Dear colleague,

The control limit for the Hotelling $T^2$ of a new wafer has to allow for the scatter of that wafer and for the errors of the mean and covariance against which you measure it. I shall reduce $T^2$ to a ratio of two independent chi-square variables, obtain the limit from that ratio, and then work it out for your oxidation furnace.

## Premises and conventions

Let each run supply one wafer, described by a column vector of $p$ sensor readings. You have $m$ baseline vectors $x_1,\dots,x_m$ and one new vector $x$. I make three assumptions.

1. The $m+1$ vectors are mutually independent. In particular, the new wafer is not a member of the baseline.
2. All of them are in control, meaning that they follow the same Gaussian law $N_p(\mu,\Sigma)$, with unknown mean $\mu$ and unknown positive definite covariance $\Sigma$.
3. There are more baseline wafers than sensors: $m>p$.

From the baseline you form the sample mean and the sample covariance, the latter with divisor $m-1$:

$$\bar x=\frac1m\sum_{i=1}^m x_i,\qquad S=\frac1{m-1}\sum_{i=1}^m (x_i-\bar x)(x_i-\bar x)^{\mathsf T}.$$

The statistic of the new wafer is the dimensionless number

$$T^2=(x-\bar x)^{\mathsf T}S^{-1}(x-\bar x). \tag{1}$$

Step 4 will show that the inverse exists with probability one. Unless I state a condition, probabilities refer to drawing both the baseline and the new wafer.

A standard normal variable is Gaussian with mean zero and variance one. The chi-square law $\chi^2_k$ is that of a sum of $k$ squared independent standard normal variables. Its density for $v>0$ is

$$g_k(v)=\frac{v^{k/2-1}e^{-v/2}}{2^{k/2}\,\Gamma(k/2)}, \tag{2}$$

and I write $G_k$ for its cumulative distribution function. The law $F(k,l)$ is defined as that of $(U/k)/(V/l)$, where $U\sim\chi^2_k$ and $V\sim\chi^2_l$ are independent; the sign $\sim$ means "is distributed as".

I shall use one property of Gaussian vectors three times. If a vector $z$ has independent standard normal components, so does its product with any fixed orthogonal matrix. The reason is that the joint density is proportional to $\exp(-|z|^2/2)$, and an orthogonal map preserves both length and volume. I call this rotation invariance.

## Step 1. Remove the unknown parameters

Since $\Sigma$ is positive definite, it has a Cholesky factorisation $\Sigma=CC^{\mathsf T}$ with $C$ invertible. Define

$$z_i=C^{-1}(x_i-\mu),\qquad z=C^{-1}(x-\mu).$$

These vectors are independent and Gaussian, with mean zero and covariance $C^{-1}\Sigma\,(C^{-1})^{\mathsf T}=I_p$, the identity matrix. Let $\bar z$ and $S_z$ be the sample mean and covariance of the $z_i$. Substitution gives $x-\bar x=C(z-\bar z)$ and $S=CS_zC^{\mathsf T}$. In (1) each factor $C$ then meets its inverse, leaving

$$T^2=(z-\bar z)^{\mathsf T}S_z^{-1}(z-\bar z). \tag{3}$$

Neither $\mu$ nor $\Sigma$ appears in the law of the right side. You can therefore use the same limit whatever the set points, the sensor variances and the correlations between sensors may be.

## Step 2. Separate the sample mean from the sample covariance

Both $\bar z$ and $S_z$ are built from the same wafers, so their independence needs a proof. Stack the baseline into an $m\times p$ matrix $Z$ whose rows are $z_i^{\mathsf T}$. All its entries are independent standard normal variables.

Now construct an $m\times m$ matrix $H$. For $k=1,\dots,m-1$, its row $k$ is

$$\frac{1}{\sqrt{k(k+1)}}\,(\underbrace{1,\dots,1}_{k},\,-k,\,0,\dots,0),$$

and its last row has every entry equal to $1/\sqrt m$. Each row has unit length. Each of the first $m-1$ rows sums to zero, and every later row is constant over the positions where that row is nonzero. The rows are thus mutually perpendicular, and $H$ is orthogonal.

Rotation invariance, applied to each column of $Z$, shows that $HZ$ again has independent standard normal entries. Its last row is $\sqrt m\,\bar z^{\mathsf T}$. Call the $(m-1)\times p$ block above that row $W$. Because $H^{\mathsf T}H=I_m$,

$$Z^{\mathsf T}Z=(HZ)^{\mathsf T}(HZ)=W^{\mathsf T}W+m\,\bar z\bar z^{\mathsf T}.$$

On the other hand, multiplying out the definition of the sample covariance gives $(m-1)S_z=Z^{\mathsf T}Z-m\,\bar z\bar z^{\mathsf T}$. Comparing the two expressions, we have

$$(m-1)S_z=W^{\mathsf T}W. \tag{4}$$

The mean and the covariance are functions of different rows of $HZ$, so they are independent. Estimating the mean has used one of the $m$ rows and left $m-1$ for the covariance. By the first premise, the new vector $z$ is independent of both.

## Step 3. Include the error of the mean

The deviation $z-\bar z$ is a difference of independent Gaussian vectors with mean zero. It is therefore Gaussian with mean zero, and the two covariances add:

$$\operatorname{Cov}(z-\bar z)=I_p+\frac1m I_p=\frac{m+1}{m}\,I_p.$$

The first term is the scatter of the new wafer, and the second is the uncertainty of your baseline mean. The rescaled deviation

$$u=\sqrt{\frac{m}{m+1}}\,(z-\bar z)$$

has independent standard normal components. It is independent of $W$, since $z$ and $\bar z$ jointly are. Inserting this definition and (4) into (3) gives

$$T^2=c\;u^{\mathsf T}(W^{\mathsf T}W)^{-1}u,\qquad c=\frac{(m+1)(m-1)}{m}. \tag{5}$$

## Step 4. Include the error of the covariance

First I owe you the existence of the inverse. Each column of $W$ is a Gaussian vector in $m-1$ dimensions, independent of the columns before it. Those span at most $p-1$ dimensions, which is fewer than $m-1$ by the third premise. A vector with a probability density falls into a given proper subspace with probability zero. Hence the columns are linearly independent with probability one, and $W^{\mathsf T}W$, $S_z$ and $S$ are invertible.

Now hold $u$ fixed; it is nonzero with probability one. Choose an orthogonal $p\times p$ matrix $O$, determined by $u$, whose first column is $u/|u|$, and put $Y=WO$. Since $W$ is independent of $u$, fixing $u$ leaves the law of $W$ unchanged. Rotation invariance, applied this time to the rows of $W$, shows that $Y$ has independent standard normal entries for every value of $u$.

With $e_1$ the first unit vector, we have $O^{\mathsf T}u=|u|\,e_1$ and $(W^{\mathsf T}W)^{-1}=O(Y^{\mathsf T}Y)^{-1}O^{\mathsf T}$. Consequently

$$u^{\mathsf T}(W^{\mathsf T}W)^{-1}u=|u|^2\,\big[(Y^{\mathsf T}Y)^{-1}\big]_{11}. \tag{6}$$

The problem has shrunk to one element of an inverse matrix. To find it, split $Y$ into its first column $y$ and the block $R$ of the remaining $p-1$ columns. Let the first column of $(Y^{\mathsf T}Y)^{-1}$ consist of the number $\xi$, which is the element we want, followed by a vector $\eta$. Multiplying this column by $Y^{\mathsf T}Y$ must give $e_1$, so

$$y^{\mathsf T}y\,\xi+y^{\mathsf T}R\,\eta=1,\qquad R^{\mathsf T}y\,\xi+R^{\mathsf T}R\,\eta=0.$$

The second equation gives $\eta=-\xi\,(R^{\mathsf T}R)^{-1}R^{\mathsf T}y$. Putting this into the first yields

$$\xi=\frac{1}{y^{\mathsf T}Py},\qquad P=I_{m-1}-R(R^{\mathsf T}R)^{-1}R^{\mathsf T}. \tag{7}$$

For a single sensor there is no block $R$, and $P$ is the identity.

The matrix $P$ is symmetric, and direct multiplication shows that $P^2=P$. Its eigenvalues are therefore zero or one, and its trace counts the ones. The cyclic property of the trace turns the trace of the subtracted term into that of $I_{p-1}$, so the count is

$$\nu=\operatorname{tr}P=(m-1)-(p-1)=m-p.$$

Hold $R$ fixed as well as $u$. The column $y$ is independent of $R$ and remains standard normal. Express it in an orthonormal basis of eigenvectors of $P$. By the third use of rotation invariance, its new components are independent standard normal variables, and

$$V=y^{\mathsf T}Py$$

is the sum of the squares of $\nu$ of them. Thus $V\sim\chi^2_\nu$ for every fixed $u$ and $R$. A variable whose conditional law does not depend on the conditioning variables is independent of them. So $V$ has this law unconditionally, and it is independent of $U=|u|^2$, which is $\chi^2_p$ by Step 3.

## Step 5. The distribution of the statistic

Equations (5), (6) and (7) combine into

$$T^2=c\,\frac UV=\frac{cp}{\nu}\,\frac{U/p}{V/\nu}. \tag{8}$$

The last fraction has the law $F(p,\nu)$ by definition. Restoring $c$ and $\nu$, we obtain the result under the three premises:

$$\boxed{\;T^2\sim\frac{p\,(m+1)(m-1)}{m\,(m-p)}\;F(p,\,m-p)\;} \tag{9}$$

You can trace each factor to its source. The ratio $(m+1)/m$ comes from the error of the mean, and $m-1$ from the divisor of $S$. The number $p$ counts the components of the deviation. The number $m-p$ is what remains of $m$ dimensions after one has gone into the mean and $p-1$ into the projection (7).

To compute probabilities we need the density $f$ of $T^2$. At fixed $V=v$, the event $T^2\le t$ is the event $U\le tv/c$, whose probability is $G_p(tv/c)$. Average over $v$, differentiate with respect to $t$, and insert (2), using $p+\nu=m$:

$$f(t)=\int_0^\infty\frac vc\,g_p\!\left(\frac{tv}{c}\right)g_\nu(v)\,dv=\frac{t^{p/2-1}\int_0^\infty v^{m/2-1}e^{-v(1+t/c)/2}\,dv}{c^{p/2}\,2^{m/2}\,\Gamma(p/2)\,\Gamma(\nu/2)}.$$

The remaining integral is Euler's gamma integral and equals $\Gamma(m/2)\,2^{m/2}(1+t/c)^{-m/2}$. Therefore

$$f(t)=\frac{t^{p/2-1}\,(1+t/c)^{-m/2}}{c^{p/2}\,B},\qquad B=\frac{\Gamma(p/2)\,\Gamma(\nu/2)}{\Gamma(m/2)}. \tag{10}$$

The mean follows from (8) and independence. The same gamma integral gives $\mathrm E[U]=p$ and, for $\nu>2$, $\mathrm E[1/V]=1/(\nu-2)$. Hence

$$\mathrm E[T^2]=\frac{p\,(m+1)(m-1)}{m\,(m-p-2)},\qquad m>p+2. \tag{11}$$

## Step 6. The control limit

Let $Q(t)$ be the probability that $T^2$ exceeds $t$. In the integral of (10) from $t$ to infinity, replace the integration variable $t'$ by $w=c/(c+t')$. Then $t'=c(1-w)/w$ and $|dt'|=c\,dw/w^2$, and the powers of $c$ cancel:

$$Q(t)=\frac1B\int_0^{w_t}w^{\nu/2-1}(1-w)^{p/2-1}\,dw,\qquad w_t=\frac{c}{c+t}.$$

For $t>0$ we have $w_t<1$, so the binomial series of $(1-w)^{p/2-1}$ converges uniformly over the interval. Integration term by term produces the Gauss hypergeometric series:

$$Q(t)=\frac{w_t^{\nu/2}}{(\nu/2)\,B}\;{}_2F_1\!\left(\frac\nu2,\,1-\frac p2;\,\frac\nu2+1;\,w_t\right). \tag{12}$$

Choose a false-alarm probability $\alpha$ between zero and one, and raise an alarm when $T^2>L$. Since $f$ is positive, $Q$ falls strictly from one to zero, and $Q(L)=\alpha$ has a unique root. By (9) it is

$$L=\frac{p\,(m+1)(m-1)}{m\,(m-p)}\;F_{1-\alpha}(p,\,m-p), \tag{13}$$

where $F_{1-\alpha}$ denotes the value below which the $F$ law has probability $1-\alpha$.

When you use this limit, keep in mind what was averaged. Once your baseline has been measured, a new in-control wafer has some conditional probability of exceeding $L$, which depends on the $\bar x$ and $S$ you happened to obtain. By the law of total probability, $\alpha$ is the average of that conditional probability over all possible baselines.

## Step 7. A large baseline

If you knew $\mu$ and $\Sigma$ and used them in (1), the statistic would be $|z|^2$, with the law $\chi^2_p$. Its limit would be the number $q$ that solves $G_p(q)=1-\alpha$. To see how (13) approaches this value, let $m$ grow at fixed $p$ and $\alpha$.

Since $c=m-1/m$, expanding the logarithm gives, uniformly on any bounded interval of $t$,

$$-\frac m2\ln\!\left(1+\frac tc\right)=-\frac t2+\frac{t^2}{4m}+O(m^{-2}).$$

Stirling's series gives for the constant in (10)

$$\frac{\Gamma(m/2)}{c^{p/2}\,\Gamma\big((m-p)/2\big)}=2^{-p/2}\left[1-\frac{p(p+2)}{4m}+O(m^{-2})\right].$$

Multiplying the factors and comparing with (2), we find

$$f(t)=g_p(t)\left[1+\frac{t^2-p(p+2)}{4m}+O(m^{-2})\right]. \tag{14}$$

Integration from zero to $t$ shows that the distribution function tends to $G_p(t)$. Thus $T^2$ converges in distribution to $\chi^2_p$, and because $G_p$ is continuous and strictly increasing, $L$ tends to $q$.

The first correction can be integrated too. Differentiation of (2) verifies that

$$\frac{d}{dt}\big[t\,(t+p+2)\,g_p(t)\big]=-\frac12\big[t^2-p(p+2)\big]\,g_p(t).$$

The bracket on the left vanishes at $t=0$, so (14) gives

$$1-Q(t)=G_p(t)-\frac{t\,(t+p+2)}{2m}\,g_p(t)+O(m^{-2}).$$

Set $t=L$, so that the left side equals $G_p(q)$, and expand the right side about $q$. The terms of first order are $(L-q)\,g_p(q)$ and $-q(q+p+2)\,g_p(q)/(2m)$. They must cancel, whence

$$L=q\left[1+\frac{q+p+2}{2m}\right]+O(m^{-2}). \tag{15}$$

The correction is positive, so for large $m$ the limit approaches the chi-square value from above.

## The furnace

Take a model of your vertical oxidation furnace with $p=5$ zone temperatures and a baseline of $m=30$ runs. Each run contributes one temperature vector, assigned to one monitor wafer, and I assume that in-control runs obey the three premises. Choose $\alpha=0.01$.

Here $\nu=25$ and $c=29.97$, and the factor in front of $F$ in (9) is 5.993. By (11), in-control wafers have a mean $T^2$ of 6.51, compared with 5 for known parameters. Solving $Q(L)=\alpha$ with (12) gives the quantile $F_{1-\alpha}=3.855$ and the limit

$$L=23.10.$$

The chi-square limit is $q=15.09$. The first-order formula (15) raises it to 20.64, which is still below $L$. If you used $q$ with this baseline, your false-alarm probability would be $Q(q)=0.0561$, or 5.61 times the one you chose.

The exact limit (13) lies above both the first-order formula (15) and the chi-square value $q$ throughout the plot, which shows them against the baseline size $m$ at fixed $p=5$ and $\alpha=0.01$. As the baseline grows, the two curves draw together and descend slowly towards $q$. For a short baseline the exact limit rises much more steeply than (15), and at your $m=30$ the first-order formula already falls short by 2.5, so you should use (13).

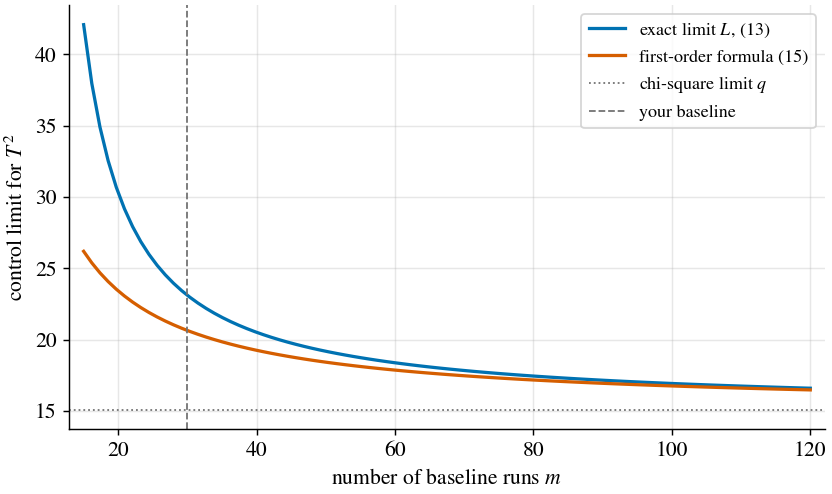

To apply the limit to a run, assume that the sample covariance has come out with the same standard deviation $s=0.2$ K in every zone and the same correlation $r=0.8$ between every pair of zones. Both are assumed values of the model. With $\mathbf 1$ a column of ones,

$$S=s^2\big[(1-r)\,I_p+r\,\mathbf 1\mathbf 1^{\mathsf T}\big].$$

This matrix has the eigenvalue $s^2[1+(p-1)r]$ along $\mathbf 1$ and the eigenvalue $s^2(1-r)$ in every perpendicular direction. Split the deviation $d=x-\bar x$ into its average over the zones, $\bar d\,\mathbf 1$, and the perpendicular remainder. Equation (1) becomes

$$T^2=\frac{p\,\bar d^{\,2}}{s^2[1+(p-1)r]}+\frac{\sum_{j=1}^p(d_j-\bar d)^2}{s^2(1-r)}.$$

Let the new run have the made-up deviations 0.35, 0.25, 0.10, −0.05 and −0.15 K, from the top zone to the bottom one. Their average is $\bar d=0.10$ K. This common shift contributes 0.30 to the statistic, and the tilt along the tube contributes 21.25, for a total of

$$T^2=21.55.$$

The value lies between $q$ and $L$, so the chi-square limit would flag the run. By (12), however, an in-control run judged against an in-control baseline of this size exceeds that value with probability 0.0138. This is larger than your $\alpha$, and the limit (13) gives you no alarm.